Fermi level and activation energy of a compensated acceptor level with Gaussian broadening

STATEMENT

Let N_A acceptors per volume have binding energies ε distributed as a Gaussian with mean E₀ and standard deviation σ. Let N_D compensating donors per volume be ionised, with κ = N_D/N_A and 0 < κ < 1. Let ζ = E_F − E_v be the height of the Fermi level above the valence band edge, and let p be the density of free holes. In the freeze-out regime the following holds.

(a) For kT ≪ σ the Fermi level is pinned at a quantile of the level distribution:

ζ → E₀ + σ z_κ, with z_κ = −√2 erfinv(1 − 2κ).

(b) For kT ≫ σ the Fermi level of the discrete acceptor is shifted:

ζ ≈ ζ₀ − σ²(1 − 2κ)/(2kT), with ζ₀ = E₀ + kT ln[gκ/(1 − κ)].

(c) The apparent activation energy E_a, defined as minus the slope of ln(p/N_v) against 1/kT, lies below E₀ for κ < 1/2, equals E₀ for κ = 1/2 and lies above E₀ for κ > 1/2, at every temperature of the regime. Its limits are

E_a → E₀ + σ z_κ for kT ≪ σ,
E_a ≈ E₀ − σ²(1 − 2κ)/(kT) for kT ≫ σ.

The second of these deviates from E₀ by twice the Fermi-level shift in (b).

The same formulas hold for donors compensated by acceptors if κ = N_A/N_D, ε is the donor binding energy and ζ = E_c − E_F. On an upward energy axis the signs of the shifts then reverse: with the mean donor level at E_D, the quantile is E_F → E_D + σ√2 erfinv(1 − 2κ).

PREMISES AND CONVENTIONS

1. The band edge is sharp and common to all acceptors. Disorder enters through ε alone, and E₀ is so many times σ that the Gaussian may be integrated over the whole real line.

2. Each acceptor binds at most one hole, independently of the others. The neutral acceptor has g states, the ionised one has a single state.

3. The holes are non-degenerate: p = N_v exp(−ζ/kT), where N_v is the effective density of states of the valence band.

4. Freeze-out means p ≪ N_D and p ≪ N_A − N_D.

5. E₀, σ, g and κ do not depend on temperature.

Notation: β = 1/kT, t = kT/σ, and z = (ε − E₀)/σ, which is a standard normal variable with density φ(z) and cumulative distribution Φ(z). Angle brackets denote the average over z. Further,

f(x) = 1/(1 + eˣ), h(x) = f(x)[1 − f(x)].

Differentiation gives f′ = −h and h′ = −h(1 − 2f), hence f″ = h(1 − 2f). The function h is even, decreases with |x| and has unit integral, because f falls from 1 to 0.

PROOF

Step 1. The neutrality condition.

A hole bound to an acceptor has energy −ε relative to a hole at the band edge, and on the same scale the chemical potential of holes is −ζ. The statistical weight of the neutral acceptor relative to the ionised one is therefore g exp[(ε − ζ)/kT]. The ionised fraction at binding energy ε is

1/(1 + g exp[(ε − ζ)/kT]).

Charge neutrality reads p + N_D = N_A⁻, where N_A⁻ is the density of ionised acceptors. Premise 4 removes p, so the mean ionised fraction is κ. Define

u = (ζ − kT ln g − E₀)/σ.

The exponent, with ln g absorbed, is then (z − u)/t, and the condition becomes

⟨f((z − u)/t)⟩ = κ. (1)

The left side rises strictly from 0 to 1 as u runs from −∞ to ∞, so (1) has one solution u.

For a discrete level, σ = 0, the condition is 1/(1 + g exp[(E₀ − ζ₀)/kT]) = κ. Solving for ζ₀ gives the expression in (b).

Step 2. The low-temperature limit of the Fermi level.

Integrate (1) by parts, using φ = Φ′ and f′ = −h, and substitute z = u + tx. The boundary terms vanish because Φ → 0 at −∞ and f → 0 at +∞. The result is

κ = ∫ Φ(u + tx) h(x) dx, over all x. (2)

The slope of Φ nowhere exceeds 1/√(2π). Since h has unit integral,

|κ − Φ(u)| ≤ [t/√(2π)] ∫ |x| h(x) dx = √(2/π) t ln 2.

The last integral follows from evenness and integration by parts: it is 2∫ f(x) dx over x > 0, which equals 2 ln 2. The bound vanishes with t, so Φ(u) → κ.

Because Φ(z) = [1 + erf(z/√2)]/2, the limit of u is z_κ = √2 erfinv(2κ − 1) = −√2 erfinv(1 − 2κ). The term kT ln g in ζ vanishes in the same limit. This proves (a).

Step 3. The high-temperature shift of the Fermi level.

Put s = σ/kT = 1/t and y = −u/t. Condition (1) is then ⟨f(y + sz)⟩ = κ. Expand in s. The odd moments of z vanish, ⟨z²⟩ = 1, and the derivatives of f are bounded, so

f(y) + (s²/2) f″(y) + O(s⁴) = κ.

Let y₀ be defined by f(y₀) = κ, and write y = y₀ + δ. Since f has the nonzero slope −κ(1 − κ) at y₀, δ is of order s². Collecting terms of that order gives

−κ(1 − κ) δ + (s²/2) κ(1 − κ)(1 − 2κ) = 0,

so δ = (s²/2)(1 − 2κ).

By definition y = (E₀ − ζ)/kT + ln g, and y₀ is the same expression with ζ₀ in place of ζ. Hence ζ − ζ₀ = −kT δ = −σ²(1 − 2κ)/(2kT), which proves (b).

Step 4. The activation energy as a weighted mean.

From premise 3, ln(p/N_v) = −βζ, so E_a = d(βζ)/dβ. Put w = βσu = β(ζ − E₀) − ln g. Then E_a = E₀ + dw/dβ.

Condition (1) reads ⟨f(βσz − w)⟩ = κ. Its derivative with respect to β at fixed κ is

−⟨h · (σz − dw/dβ)⟩ = 0.

Solving for dw/dβ gives

E_a = E₀ + σ ⟨z h⟩/⟨h⟩, with h taken at (z − u)/t. (3)

The activation energy is thus the mean binding energy weighted by f(1 − f), the variance of the occupation of each acceptor.

Step 5. The sign of the change.

At u = 0 the identity f(x) + f(−x) = 1 and the evenness of φ make the left side of (1) equal to 1/2. Since that side rises with u, κ < 1/2 means u < 0.

Pairing z with −z in the numerator of (3) gives

⟨z h⟩ = ∫ z φ(z) [h((z − u)/t) − h((z + u)/t)] dz, over z > 0.

For u < 0 and z > 0, |z − u| > |z + u|. Because h decreases with the magnitude of its argument, the bracket is negative, and E_a < E₀. For κ > 1/2 the inequalities reverse and E_a > E₀. For κ = 1/2 the bracket vanishes and E_a = E₀.

Step 6. The limits of the activation energy.

For t → 0 substitute z = u + tx in both averages of (3). Their ratio becomes

∫ (u + tx) φ(u + tx) h(x) dx / ∫ φ(u + tx) h(x) dx.

Since φ is bounded and |x|h(x) is integrable, the term with tx vanishes and the ratio tends to the limit of u, which is z_κ by Step 2.

For s → 0 expand h(y + sz). The numerator is ⟨z h⟩ = s h′(y) + O(s³), and the denominator is h(y) + O(s²). With h′ = −h(1 − 2f) and f(y) → κ, the ratio is −s(1 − 2κ) to leading order. Multiplication by σ gives −σ²(1 − 2κ)/(kT). This completes the proof of (c).

NUMERICAL ILLUSTRATION: AlGaAs:Be WITH A DONOR BACKGROUND

The model represents alloy disorder by a Gaussian spread of the Be acceptor binding energy. All its material parameters are assumed: E₀ = 45 meV, σ = 2 meV, g = 4, N_A = 10¹⁷ cm⁻³, N_D = 10¹⁶ cm⁻³ and a density-of-states hole mass of 0.6 electron masses. The compensation is κ = 0.10, and the quantile is z_κ = −1.28.

Numerical solution of (1), followed by evaluation of (3), gives these values, with energies in meV:

T (K) | kT/σ | ζ₀ | ζ | E_a
4 | 0.172 | 44.72 | 42.79 | 42.55
12 | 0.517 | 44.16 | 42.97 | 43.06
40 | 1.72 | 42.20 | 41.75 | 44.13

The low-temperature limit of both ζ and E_a is E₀ + σ z_κ = 42.44 meV. At 4 K, ζ still contains the degeneracy term kT ln g = 0.48 meV, which does not enter E_a.

At 40 K the shift ζ − ζ₀ is −0.450 meV, against −0.464 meV from (b). The change E_a − E₀ is −0.874 meV, against −0.928 meV from (c).

How well do the two limits in (c) describe the activation energy between them? The plot shows E_a from (3) against temperature, with E₀ = 45 meV, σ = 2 meV and κ = 0.10 held fixed, together with the higher of the two limiting expressions. The full result lies above both limits, is farthest from them where they meet, at 14.5 K, and approaches them on either side.

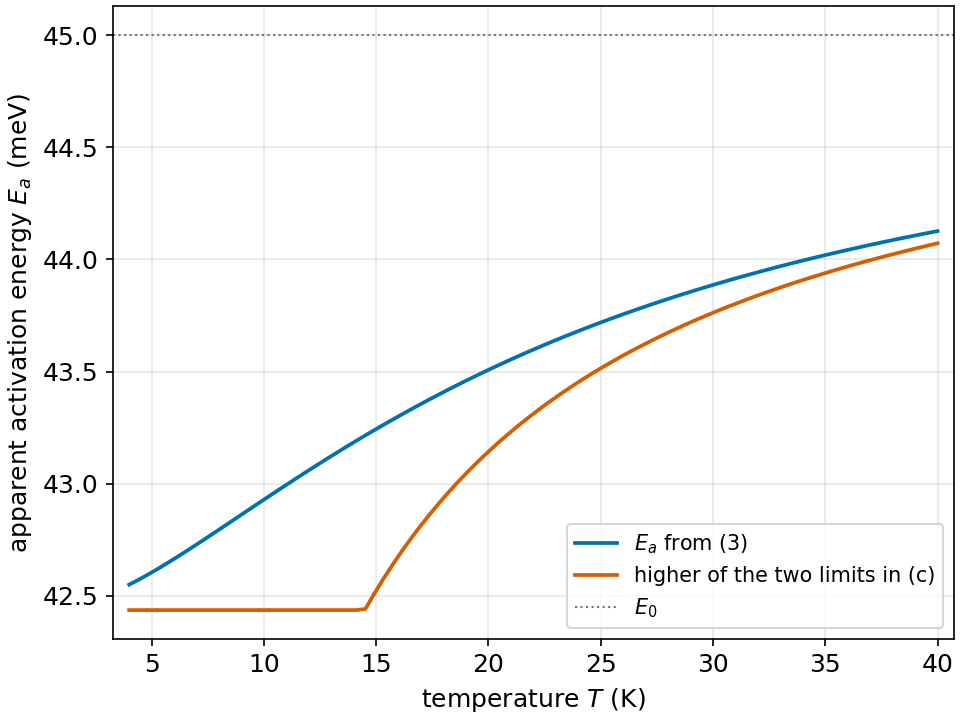

The freeze-out premise can be checked at 40 K, the highest of the three temperatures. With N_v = 2(2πm_v kT/h_P²)^(3/2), where m_v is the hole mass and h_P is Planck's constant, p/N_D is 3.1 × 10⁻⁴. Retaining p in the neutrality condition raises ζ by 0.0012 meV.

Since κ < 1/2, the model's apparent acceptor energy lies below the mean binding energy in all three rows, and it falls further on cooling.